FERMI-SURFACE AREA AND THE PRODUCT ρ₀λ

Result to be derived

For a cubic metal whose carriers share one mean free path λ,

1/(ρ₀λ) = e²S/(12π³ħ).   (1)

ρ₀ is the bulk resistivity and S the total Fermi-surface area in k-space. Each sheet is counted once; the factor 2 for spin sits in the prefactor. The product r = ρ₀λ is the figure of merit: section 5 shows that, for extra scattering with a constant path ℓ whose rate adds to the first, the added resistivity is r/ℓ.

1. Premises and conventions

SI units. The electron charge is −e, with e > 0. Wave vectors k contain the factor 2π, so a crystal of volume V has V/(2π)³ allowed k per unit volume of k-space.

(a) The bands ε_j(k) are continuous and periodic in k, and each is doubly degenerate in spin. The velocity is v = ∇_k ε_j/ħ. It is nonzero on the Fermi surface, apart from sets of zero area.

(b) A weak, uniform, static field E acts. There is no magnetic field and no temperature gradient.

(c) Collisions enter the Boltzmann equation as −(f − f₀)/τ_j(k), where f₀ is the Fermi function.

(d) The length λ = |v|τ_j(k) has the same value at every point of every sheet. Neither |v| nor τ needs to be constant by itself.

(e) The low-temperature form −∂f₀/∂ε = δ(ε − μ) is used, with μ the Fermi energy.

(f) The crystal has a cubic point group. Every such group contains twofold rotations about x, y and z and a threefold rotation about [111].

S is taken within one primitive cell of k-space. Where a sheet crosses a cell boundary, the piece of boundary plane inside the sheet is no part of S.

2. From the Boltzmann equation to the conductivity

Write f = f₀ + g, with g linear in E. The field drives the wave vector according to ħ dk/dt = −eE. In a steady, uniform state the drift term equals the collision term:

−(e/ħ) E·∇_k f = −g/τ.

To first order in E, f on the left becomes f₀. The chain rule gives ∇_k f₀ = ħv ∂f₀/∂ε, hence

g = eτ (E·v) ∂f₀/∂ε = −eτ (E·v) δ(ε − μ).   (2)

The sign says that states with velocity against E gain occupation, as they must for negative charges.

The current density sums −ev over occupied states, with weight 2/(2π)³ = 1/(4π³):

J = −(e/4π³) Σ_j ∫ d³k v (f₀ + g).

The f₀ part vanishes. Let Φ(ε) be an antiderivative of f₀(ε). Then v f₀ = ∇_k Φ(ε_j(k))/ħ, and the gradient of a continuous periodic function integrates to zero over a primitive cell.

Inserting (2) and reading off J_a = Σ_b σ_ab E_b gives

σ_ab = (e²/4π³) Σ_j ∫ d³k τ v_a v_b δ(ε_j − μ).   (3)

3. From a volume integral to a surface integral

Near the Fermi surface split d³k = dS dk⊥, with dk⊥ along the surface normal. The gradient of ε has magnitude ħ|v| and points along that normal, so dε = ħ|v| dk⊥. For any smooth h(k),

∫ d³k h δ(ε − μ) = ∫ dS h/(ħ|v|).   (4)

Apply (4) to (3) and introduce the unit normal n = v/|v|:

σ_ab = (e²/4π³ħ) Σ_j ∫ dS τ v_a v_b/|v|
     = (e²/4π³ħ) Σ_j ∫ dS (|v|τ) n_a n_b.

By premise (d), |v|τ = λ leaves the integral:

σ_ab = (e²λ/4π³ħ) M_ab,   M_ab = Σ_j ∫ dS n_a n_b.   (5)

The speed has cancelled. M depends on the shape and size of the Fermi surface alone.

4. Cubic symmetry supplies the factor 1/3

Let R be a rotation of the point group. It maps the Fermi surface onto itself, preserves area elements, and carries the normal at k into the normal at Rk. Changing variables from k to Rk therefore gives M = R M Rᵀ.

• Twofold rotation about z: n_x and n_y change sign, n_z does not. So M_xz = −M_xz = 0 and M_yz = −M_yz = 0.
• Twofold rotation about x: in the same way M_xy = 0.
• Threefold rotation about [111]: x, y and z are permuted cyclically. So M_xx = M_yy = M_zz.

The trace follows from n_x² + n_y² + n_z² = 1:

M_xx + M_yy + M_zz = Σ_j ∫ dS = S.

Each diagonal element is therefore S/3, and M_ab = (S/3)δ_ab. With (5),

σ = 1/ρ₀ = e²λS/(12π³ħ).

Division by λ gives (1). ∎

Counting. The 2 in 2/(2π)³ accounts for both spin states of a sheet. If the two spin copies are instead listed as separate sheets, the listed area doubles and the prefactor becomes e²/(24π³ħ). The conductivity is unchanged.

Check with flat faces. Take a cube-shaped Fermi surface of edge L, with faces normal to x, y and z. Two faces have n_x² = 1 and four have n_x = 0. Thus M_xx = 2L², which is one third of S = 6L².

5. Why the product is a figure of merit

Add a second scattering mechanism, independent of the first, with constant path ℓ. Its rate at each k is |v|/ℓ, and the rates are assumed to add:

1/τ′ = |v|/λ + |v|/ℓ.

Dividing by |v| gives 1/λ′ = 1/λ + 1/ℓ. The new path λ′ is again constant over the surface, so (1) applies with the same S, and ρ′λ′ = r. Therefore

ρ′ = r/λ′ = ρ₀ + r/ℓ.   (6)

For a given ℓ, the increment r/ℓ depends on the metal through S alone. At equal ℓ, a larger Fermi surface gives a smaller increment.

At the same ℓ, compare metal 1 with metal 2, where ρ₂ > ρ₁ in bulk but r₂ < r₁. By (6), metal 2 has the lower total resistivity when (r₁ − r₂)/ℓ > ρ₂ − ρ₁, that is, when

ℓ < (r₁ − r₂)/(ρ₂ − ρ₁).

6. Spherical surface

A single sphere of radius k_F has S = 4πk_F². It holds n_e = 2(4πk_F³/3)/(2π)³ = k_F³/(3π²) electrons per volume. Equation (1) becomes

r_sphere = 3π²ħ/(e²k_F²) = (3π²)^(1/3) ħ/(e² n_e^(2/3)).   (7)

Check with a parabolic band of mass m. Here ρ₀ = m/(n_e e²τ) and λ = ħk_Fτ/m. Their product is ħk_F/(n_e e²), which equals (7) after n_e = k_F³/(3π²) is inserted. Both m and τ cancel.

7. Nearly spherical surface at fixed electron density

Let u = (x, y, z) be a unit vector and describe one closed sheet by its radius

k(u) = K[1 + δY(u)],   Y = x⁴ + y⁴ + z⁴ − 3/5.

This shape has cubic symmetry. The number δ is small, and terms of order δ³ are dropped. Angle brackets denote averages over all directions.

Averages. With x as polar axis, ⟨x⁴⟩ = 1/5 and ⟨x⁸⟩ = 1/9. Also

⟨x⁴y⁴⟩ = (1/5 − 2/7 + 1/9)(3/8) = 1/105.

Hence ⟨Y⟩ = 0 and

⟨Y²⟩ = 3/9 + 6/105 − 9/25 = 16/525.

Angular Laplacian. Extend Y to the polynomial H = x⁴ + y⁴ + z⁴ − (3/5)ρ⁴, now with general x, y, z and ρ² = x² + y² + z². Its Laplacian is 12ρ² − (3/5)·20ρ² = 0. Since H = ρ⁴Y, the same Laplacian equals ρ²(20Y + Δ_u Y), where Δ_u acts on directions. So Δ_u Y = −20Y. Integration by parts over the closed unit sphere gives

⟨|∇_u Y|²⟩ = −⟨Y Δ_u Y⟩ = 20⟨Y²⟩.

Area. Let e₁ and e₂ be orthonormal tangents of the unit sphere with e₁ × e₂ = u, and let k₁ and k₂ be the derivatives of k along them. The tangents of the sheet are k e₁ + k₁u and k e₂ + k₂u. Their cross product is k²u − k k₁e₁ − k k₂e₂, so

dS = k √(k² + |∇_u k|²) dΩ.   (8)

To second order this is (k² + |∇_u k|²/2) dΩ. Integration gives

S = 4πK²[1 + δ²⟨Y²⟩ + 10δ²⟨Y²⟩] = 4πK²[1 + 11δ²⟨Y²⟩].

Volume. The enclosed volume is ∫ k³ dΩ/3 = (4π/3)K³[1 + 3δ²⟨Y²⟩]. Define k_F as the radius of the sphere with the same volume, hence the same n_e. Then K = k_F[1 − δ²⟨Y²⟩] and K² = k_F²[1 − 2δ²⟨Y²⟩].

Combining the two results,

S = 4πk_F²[1 + 9δ²⟨Y²⟩] = 4πk_F²[1 + 48δ²/175].   (9)

There is no term linear in δ, and the quadratic term is positive. To this order, the deformation raises S and lowers r at fixed electron density:

r = 3π²ħ/(e²k_F²[1 + 48δ²/175]).   (10)

8. Numerical illustration: a model of copper

The model metal is face-centred cubic with an assumed lattice parameter a = 0.36 nm and an assumed number Z = 1 of conduction electrons per atom. Its Fermi surface has the form of section 7 with an assumed δ = −0.2. The results below belong to this model; they are not measured properties of copper.

Electron density. The cubic cell holds four atoms, so n_e = 4Z/a³ = 85.7 nm⁻³. The equal-volume sphere has k_F = (3π²n_e)^(1/3) = 13.6 nm⁻¹.

Closed sheet. Because x² + y² + z² = 1, the sum x⁴ + y⁴ + z⁴ is smallest, 1/3, along the ⟨111⟩ directions. There Y = −4/15. For negative δ the largest radius is therefore

K(1 − 4δ/15) = 14.4 nm⁻¹.

The nearest faces of the Brillouin zone lie at half the shortest reciprocal-lattice vectors, at distance √3π/a = 15.1 nm⁻¹. The largest radius is smaller, so the sheet is closed inside the zone and is counted once.

Area. Equation (9) gives S/(4πk_F²) = 1.0110. Numerical integration of (8), with the enclosed volume also integrated in full, gives 1.0109. The area from (9) is S = 2364 nm⁻².

Figure of merit. Equation (10) gives

r = ρ₀λ = 647 Ω nm².

The undeformed sphere of equal electron density would give 654 Ω nm².

Resistivity. For an assumed bulk path λ = 40 nm,

ρ₀ = r/λ = 16.2 Ω nm.

Let a second scattering mechanism, as in section 5, have an assumed constant path ℓ = 20 nm. By (6) it adds

r/ℓ = 32.3 Ω nm,

and the total resistivity is ρ′ = 48.5 Ω nm.

The plot below shows the total resistivity ρ′ and its two parts, ρ₀ and r/ℓ, against ℓ on logarithmic axes, for the same model metal with λ = 40 nm. The two parts are equal at ℓ = λ, where ρ′ = 2ρ₀. For much shorter ℓ the total follows r/ℓ, so the product r sets it; for much longer ℓ it approaches the bulk value ρ₀.

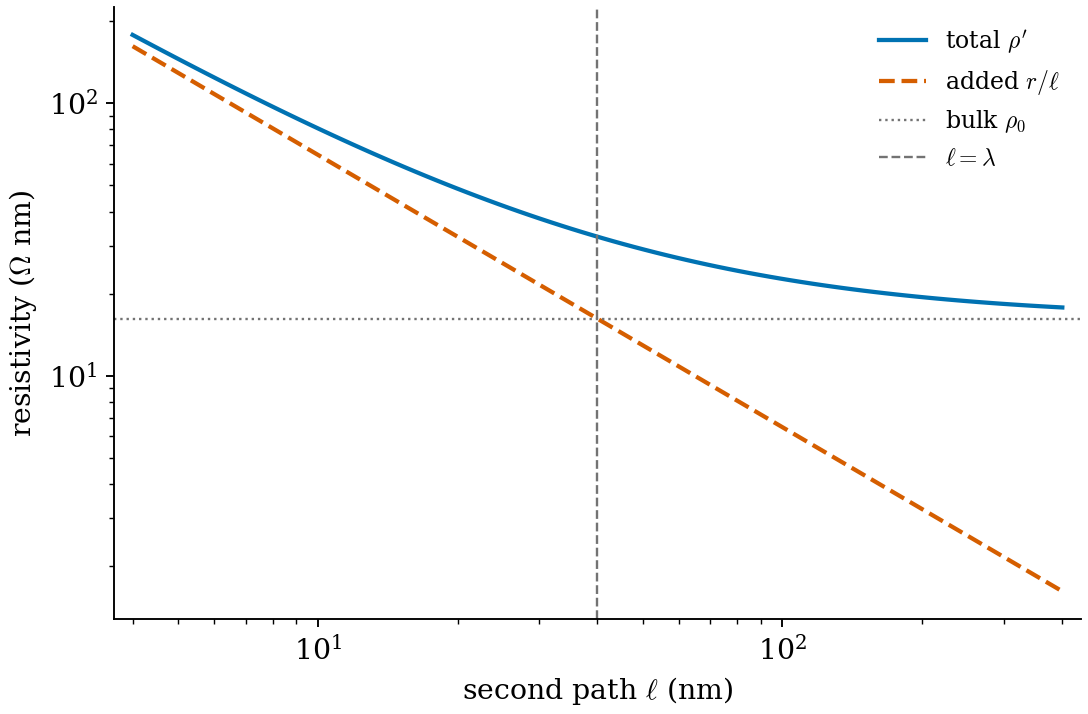

